THE ISOLATED-LINE ASSUMPTION IN BARANGER'S FORMULA

1. Result and conventions

An emitter has a lower level g and an upper level 1. Perturbers of density n collide with it one at a time. The relative speed is v, the reduced mass μ, the wave number k = μv/ħ. ⟨…⟩ is the Maxwell average over v.

Frequencies and rates are angular, in s⁻¹. The coherence ρ₁g of the free emitter varies as exp(−iω₁t). A positive Δ shifts the line to higher frequency.

For a line treated as isolated:

γ₁ + iΔ₁ = n ⟨v (π/k²) Σ_l (2l+1)(1 − S₁₁ S_g*)⟩

S₁₁ and S_g are the elastic S-matrix elements of partial wave l. With the elastic amplitudes f₁ and f_g and the inelastic cross sections σ_in, the full width at half maximum is

2γ₁ = n ⟨v [σ_in(1) + σ_in(g) + ∫|f₁ − f_g|² dΩ]⟩

The two forms agree wave by wave, since

(1 − |S₁₁|²) + (1 − |S_g|²) + |S₁₁ − S_g|² = 2 − 2 Re(S₁₁ S_g*)

Assumption under study: no second line exchanges coherence with line 1.

Premises kept throughout:
– binary collisions, completed in a time short against the evolution of the coherence;
– interactions that depend on distance alone, so that l is conserved;
– no Doppler shift, recoil or natural width, so that the profile is the collisional one.

2. Where the assumption enters

Add an upper level 2, with ω₂ − ω₁ = D > 0. Both upper levels radiate to g in the same polarisation, with real dipole amplitudes d₁ and d₂. The coherences form a column c = (ρ₁g, ρ₂g).

Let D be small enough to be ignored during a collision: D × (collision duration) ≪ 1 and ħD ≪ kinetic energy. The upper levels then scatter as a degenerate pair with a 2 × 2 matrix S for each l. Level g scatters elastically.

Step 1. Partial wave l of a plane wave carries the flux through an area π(2l+1)/k². Collisions in this wave occur at the rate n v π(2l+1)/k².

Step 2. One collision multiplies the upper amplitudes by S and the conjugate lower amplitude by S_g*. After the trace over the perturber, c becomes S S_g* c.

Step 3. The change per collision times the rate, summed over l, gives

dc/dt = −iΩc − nKc,  Ω = diag(ω₁, ω₂)
K_ij = ⟨v (π/k²) Σ_l (2l+1)(δ_ij − S_ij S_g*)⟩

The diagonal element nK₁₁ is Baranger's γ₁ + iΔ₁. The assumption enters here: it sets K₁₂ = K₂₁ = 0.

Unitarity shows what is lost. For the pair, 1 − |S₁₁|² = |S₁₂|². The isolated formula books the transfer 1 → 2 as a loss from line 1. It omits the coherence that arrives in line 2.

3. First correction

A short light pulse prepares c(0) ∝ d = (d₁, d₂), and the same dipoles read the coherence out. The profile, with area d₁² + d₂², is

I(ω) = (1/π) Re dᵀ A⁻¹ d,  A = i(Ω − ω) + nK

Let a = A₁₁, b = A₂₂ and κ = nK₁₂ = nK₂₁; the equality holds for a symmetric S. Inverting the 2 × 2 matrix gives

dᵀA⁻¹d = (d₁² b + d₂² a − 2d₁d₂κ)/(ab − κ²)

The denominator contains κ in second order. To first order in κ:

dᵀA⁻¹d = d₁²/a + d₂²/b − 2d₁d₂κ/(ab)

Now 1/(ab) = (1/a − 1/b)/(b − a), and b − a = iD + n(K₂₂ − K₁₁). To first order in n/D the factor b − a is replaced by iD:

dᵀA⁻¹d = d₁²(1 + iZ₁)/a + d₂²(1 + iZ₂)/b
Z₁ = 2n(d₂/d₁)K₁₂/D
Z₂ = −2n(d₁/d₂)K₁₂/D

Write Z₁ = y + iz and x = ω − ω₁ − Δ₁. Line 1 becomes

I₁(ω) = (d₁²/π) [(1 − z)γ₁ − yx]/(γ₁² + x²)

Consequences:
– γ₁ and Δ₁ keep their isolated values in this order.
– y adds a dispersive, odd part.
– z changes the strength of the line.
– d₁²Z₁ + d₂²Z₂ = 0, so the total area is unchanged.

4. The off-diagonal rate from phase shifts

Let the interaction be diagonal in two fixed combinations of the upper levels:

|a⟩ = cos θ |1⟩ + sin θ |2⟩
|b⟩ = −sin θ |1⟩ + cos θ |2⟩

The angle θ depends on neither distance nor l. Each combination has its own phase shift, δ_a or δ_b. Define

K_α = ⟨v (π/k²) Σ_l (2l+1)(1 − exp[2i(δ_α − δ_g)])⟩,  α = a, b

Rotating back to levels 1 and 2:

K₁₁ = cos²θ K_a + sin²θ K_b
K₂₂ = sin²θ K_a + cos²θ K_b
K₁₂ = sin θ cos θ (K_a − K_b)

Transfer therefore requires two things: mixed levels (sin 2θ ≠ 0) and different complex rates for the two combinations.

Cold limit. Let the s-wave alone contribute, with δ_α = −k a_α, δ_g = −k a_g and k → 0, while ħD stays small against the kinetic energy. Since v/k = ħ/μ,

K_α → 2πiħ(a_α − a_g)/μ
K₁₂ → iπ sin 2θ ħ(a_a − a_b)/μ

K₁₂ is imaginary, so y = 0 at this order: cold transfer shifts strength between the lines and adds no odd part. The widths and y follow from the next order in k, where

Re K_α → 2π⟨v⟩(a_α − a_g)²

Thermal limit. Let many partial waves contribute, with l + 1/2 = kr for impact parameter r. The sum (π/k²)Σ(2l+1) becomes 2π∫ r dr. Take straight paths and a difference potential V_α − V_g = −C_α/R⁶ with C_α > 0. The phase is

2(δ_α − δ_g) = (C_α/ħ) ∫ dt/(r² + v²t²)³ = 3πC_α/(8ħv r⁵)

Call this β/r⁵. Rotating the contour, r = s β^(1/5) exp(−iπ/10), turns the oscillating exponential into exp(−1/s⁵):

∫₀^∞ r dr [1 − exp(iβ/r⁵)] = (1/2) Γ(3/5) β^(2/5) exp(−iπ/5)

This is the Lindholm–Foley form. At fixed C_α the rate varies as v^(3/5). With v_T = √(2k_BT/μ), the Maxwell average is ⟨v^(3/5)⟩ = (2/√π) Γ(9/5) v_T^(3/5). Hence

K_α = 2√π Γ(3/5) Γ(9/5) exp(−iπ/5) r_α² v_T
r_α = [3πC_α/(8ħv_T)]^(1/5)

For C_a > C_b and 0 < θ < π/2, K₁₂ has a positive real part and a negative imaginary part. With d₂/d₁ > 0 this means y > 0 and z < 0: the odd part −yx is negative on the side facing line 2, and the strength factor 1 − z of line 1 exceeds 1.

5. Size in a hydrogen process gas

The system is a model emitter of mass 28 amu in hydrogen, with perturber mass 2 amu, at 1000 K and 10000 Pa. The perturbers are structureless.

Assumed model parameters:
– C_a = 200 E_h a₀⁶ and C_b = 50 E_h a₀⁶ (E_h: Hartree energy, a₀: Bohr radius);
– θ = 0.5 rad;
– D = 3 × 10¹⁰ s⁻¹;
– d₁ = d₂.

All sizes below are the model's.

The premises, in numbers:
– r_a = 0.590 nm, and n r_a³ = 1.5 × 10⁻⁴ with n = p/(k_BT): binary collisions;
– D r_a/v_T = 0.0059: spacing ignored during a collision;
– ħD/(k_BT) = 2.3 × 10⁻⁴: degenerate scattering;
– μv_T r_a/ħ = 52: many partial waves.

Isolated values for line 1:

2γ₁ = 5.41 × 10⁹ s⁻¹
Δ₁ = −1.96 × 10⁹ s⁻¹

First correction:

y = 0.0358
z = −0.0260

At x = +γ₁ the intensity of line 1 changes by the fraction −z − y, here −0.98 %. At x = −γ₁ it changes by −z + y, here 6.2 %. At x = 0 it changes by −z, here 2.6 %.

6. The trough between the lines

Both y and z are proportional to n. The relative correction between the lines is not. For detunings large against the elements of nK, expand A⁻¹ to first order in n:

I(ω) = (n/π) Σ_ij d_i d_j Re K_ij / [(ω − ω_i)(ω − ω_j)]

Midway, ω − ω₁ = D/2 and ω − ω₂ = −D/2. The diagonal terms are positive; for d₁d₂ Re K₁₂ > 0 the cross terms are negative. With d₁ = d₂ the intensity falls below the sum of two isolated lines by the fraction

q = 2 Re K₁₂/(Re K₁₁ + Re K₂₂)
  = sin 2θ (C_a^(2/5) − C_b^(2/5))/(C_a^(2/5) + C_b^(2/5))

Density, temperature and spacing have cancelled. The model gives q = 22.8 %.

The full 2 × 2 inverse tests this at finite density. The last column is the deficit at ω = (ω₁ + ω₂)/2, relative to the sum of two isolated lines:

pressure / Pa | y | deficit / %
1000 | 0.00358 | 22.8
10000 | 0.0358 | 22.8

At the higher pressure, the first-order profile of section 3 gives a deficit of 23.5 %.

Lowering the pressure tenfold lowers y tenfold, while the trough deficit stays close to q. In this model, low density therefore justifies the isolated formula near the line centres. It does not justify adding isolated profiles midway between them: there the omitted transfer and the retained broadening are both of first order in n.

Between the lines the full profile runs clearly below the sum of two isolated lines, near the two peaks the curves almost coincide, and in the outer wings the full profile lies above. Both profiles are plotted against the detuning from line 1 in units of D, at 10000 Pa and 1000 K with the other model parameters of section 5.

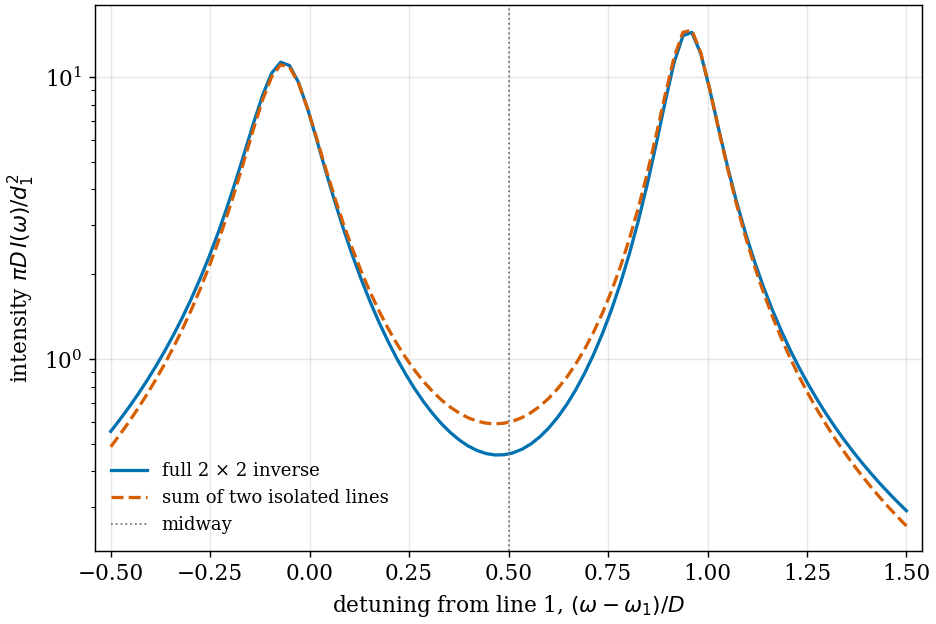

